Minimum selectivity of a heterostructure etch stop

STUDENT: The film and the stop layer see the same local rate factor. Their rate ratio S is then the same at every point of the wafer, so a nonuniform etch rate should drop out of the requirement on S.

LECTURER: The ratio is the same everywhere, but so is the etch time. A fast point clears early and then waits, with its stop layer exposed, until the slowest point has cleared. To see what that costs, we need the premises.

(1) The film thickness at a point is h(1 + u), with −δ ≤ u ≤ δ and 0 ≤ δ < 1.

(2) The film etches there at the rate R(1 + v) and the stop layer at (R/S)(1 + v), with −ε ≤ v ≤ ε and 0 ≤ ε < 1. R is the nominal film rate. S is the selectivity, film rate divided by stop rate at the same point, and has one value for the whole wafer. The rates do not change with time.

(3) Etching proceeds straight down and independently at each point. Attack on the stop layer starts when the film above it is gone, and the stop layer is thicker than the loss we calculate.

(4) All points start together and are etched for one common time. Every pair (u, v) within the tolerances may occur, and the time must clear all of them.

The permitted stop loss is a depth p > 0. We want the smallest S that keeps the loss at or below p everywhere.

STUDENT: Then first I need the common time. A point clears after thickness divided by rate:

τ(u, v) = h(1 + u) / [R(1 + v)].

LECTURER: Yes. This grows with u and falls with v, because 1 + u and 1 + v are both positive. The last point to clear is therefore the thickest and slowest one, u = δ and v = −ε. The shortest time that clears everything is

T = h(1 + δ) / [R(1 − ε)].

STUDENT: Why stop exactly at T? I could etch longer to be safe.

LECTURER: After a point has cleared, each further interval Δt removes (R/S)(1 + v)Δt of its stop layer, which is positive. A longer time increases the loss at every point, so T gives the least loss compatible with full clearing. The minimum selectivity belongs to that choice.

At a general point the stop layer is exposed for T − τ(u, v). Its loss is rate times exposure:

L(u, v) = (R/S)(1 + v)[T − τ(u, v)].

Multiply out. In the second term the factor 1 + v cancels, because (1 + v)τ = h(1 + u)/R. In the first we insert T:

L(u, v) = (h/S)[(1 + δ)(1 + v)/(1 − ε) − (1 + u)].

STUDENT: R has disappeared as well.

LECTURER: It has. A higher nominal rate shortens the exposure by the same factor by which it speeds up the attack. What remains is linear in v and linear in u, with slopes

∂L/∂v = h(1 + δ)/[S(1 − ε)] > 0,
∂L/∂u = −h/S < 0.

The loss is therefore greatest at the largest v and the smallest u, where the film is fast and thin:

L_max = (h/S)[(1 + δ)(1 + ε)/(1 − ε) − (1 − δ)].

STUDENT: That bracket is hard to read. Can it be simplified?

LECTURER: Put it over the common denominator 1 − ε. The numerator is

(1 + δ)(1 + ε) − (1 − δ)(1 − ε)
= (1 + δ + ε + δε) − (1 − δ − ε + δε)
= 2(δ + ε).

The product terms cancel, and

L_max = 2h(δ + ε) / [S(1 − ε)].

Now require L_max ≤ p. Since S and p are positive, we may multiply by S and divide by p without turning the inequality:

S ≥ S_min = (h/p)[(1 + δ)(1 + ε)/(1 − ε) − (1 − δ)] = 2h(δ + ε) / [p(1 − ε)].

This is sufficient, because no point loses more than L_max. It is also necessary, because premise (4) lets the fast, thin point occur.

Your opening objection can be tested by setting δ = 0. The bracket becomes 2ε/(1 − ε), which is positive for any ε > 0. The rate factor does not drop out, even for a perfectly even film.

STUDENT: I would have done it more simply. The nominal point clears at h/R and is then overetched until T. Multiply that by the nominal stop rate R/S, and you have the loss.

LECTURER: You have the loss of the nominal point. Set u = v = 0:

L(0, 0) = (h/S)[(1 + δ)/(1 − ε) − 1] = h(δ + ε) / [S(1 − ε)].

That is half of L_max, so a selectivity chosen this way is too small by a factor of 2.

STUDENT: Exactly half? That looks like a coincidence.

LECTURER: It follows from linearity. L contains no product of u and v, so its value at the centre of the tolerance rectangle is the mean of its values at two opposite corners. One corner is the fast, thin point, with loss L_max. The opposite one is the slow, thick point, which clears at T and loses nothing. The mean is L_max/2.

STUDENT: Then let me attack premise (2). Suppose the stop layer has its own rate factor, 1 + w, with |w| ≤ ε but unrelated to v. Surely the worst case gets worse.

LECTURER: Let S now denote the ratio of the nominal rates. The loss is

L = (R/S)(1 + w)[T − τ(u, v)].

Both factors are nonnegative. The first is largest at w = ε. The second is largest where τ is smallest, at u = −δ and v = ε. The maximum therefore has w = v = ε, which the common factor already allowed. L_max is unchanged, and so is S_min.

STUDENT: And if thickness and rate are correlated, so that some pairs (u, v) never occur?

LECTURER: Then both maxima run over a smaller set. The clearing time cannot exceed T, and at each remaining point the loss cannot exceed L(u, v). The condition S ≥ S_min stays sufficient, but it need no longer be necessary.

STUDENT: One more objection. Under the original premises, I determine S from two readings, the film rate at one place and the stop rate at another. Can I compare that ratio with S_min directly?

LECTURER: Not safely. With factors 1 + v₁ for the film reading and 1 + v₂ for the stop reading, the ratio you obtain is

S_read = S(1 + v₁)/(1 + v₂) ≤ S(1 + ε)/(1 − ε).

It can overstate S by as much as the last factor. To guarantee S ≥ S_min from such readings, you need

S_read ≥ S_min(1 + ε)/(1 − ε).

Readings at the same place have v₁ = v₂ and need no such margin.

STUDENT: Let me try it on an InGaAs film removed over an InP stop layer in phosphoric acid-peroxide. The film is specified as 200 nm thick within ±3 %, and the InP may lose 2 nm.

LECTURER: For the etch we take a model with an assumed rate tolerance of ±5 % and an assumed nominal InGaAs rate of 2 nm/s. The requirement is then

S_min = 2h(δ + ε)/[p(1 − ε)] = 16.84.

At this selectivity the nominal InP rate is R/S_min = 0.1187 nm/s.

STUDENT: I want to check that against the clock. The slow, thick point clears at T = 108.4 s. The fast, thin point clears at 92.38 s, so its InP is exposed for 16.04 s. It etches at the nominal InP rate times 1 + ε, which is 0.1247 nm/s. The loss comes to 2.00 nm, the whole allowance.

LECTURER: And the nominal point, exposed for 8.42 s, loses 1.00 nm, half the allowance. If you determine the selectivity from readings at two different places, their ratio must reach 18.61.

STUDENT: So if the assumed InGaAs rate were doubled, S_min would stay the same?

LECTURER: Yes, since R does not appear in it. The times would halve and the permitted InP rate would double. The value of S_min does rest on the assumed rate tolerance, so it is a requirement of this model and not a measured selectivity of InGaAs over InP.

S_min is compared here with the value from the nominal point alone and with the ratio that readings at two different places must reach, as the rate tolerance ε varies at fixed h = 200 nm, δ = 3 % and p = 2 nm. All three rise with ε. The margin for separate readings vanishes at ε = 0 and widens as ε grows, while the nominal point always asks for only half of S_min.

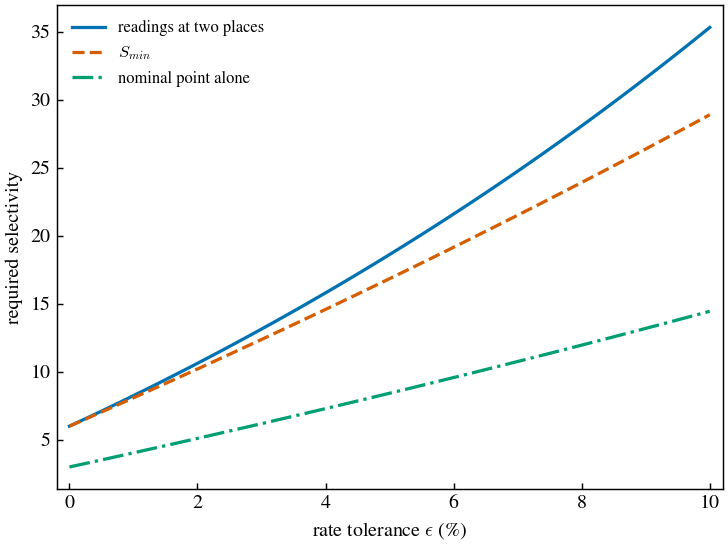

